# Counting interface defects from a barrier curve

Changing the metal is the obvious way to tune a contact barrier, but charged interface defects can absorb much of the change. Whoever has to fix such a contact needs to know how many defects there are. The curves below come from a model of a metal on AlN with a 1 nm alumina-like interlayer, in which a narrow, hypothetical defect band is treated as a smooth sheet of charge.

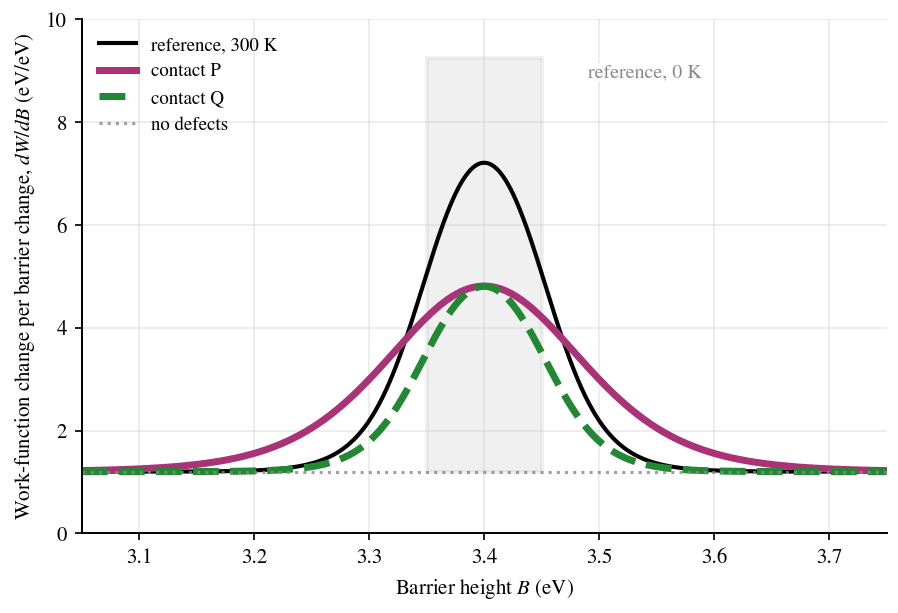

## The count is an area

P and Q peak at the same height, so at 3.4 eV both barriers resist a change of metal equally. Their defect densities $N$ need not be equal. As the barrier $B$ sweeps through the band, each defect exchanges one electron and uses up a fixed share of the work-function change $dW$. The area above the dotted line is therefore $aN$, with $a = 2.01$ eV nm² for this interlayer.

The grey block calibrates the reference: $0.10 \times (9.2-1.2) = 0.80$ eV, so $N = 0.80/2.01 \approx 0.40$ nm⁻².

Q is as wide at half height (measured from the dotted line) as the black curve, so the heights alone give the ratio: $(4.8-1.2)/(7.2-1.2) = 0.6$. Q has about 0.24 defects per nm².

For P, multiply height above the dotted line by width at half height, and do the same for the black curve. The two products agree within reading accuracy: P has lost no defects. It is the reference contact at 600 K, although a broader defect band at 300 K could give a similar curve.

## What to do with it

In Q, the defects absorb only about 0.48 eV of work-function change over the whole sweep; in P they still absorb 0.80 eV. Telling the two apart takes metals that carry the barrier well into the wings. The area is also the sturdier quantity: the discreteness of real charges shifts and distorts the peak, but leaves the total $aN$ unchanged.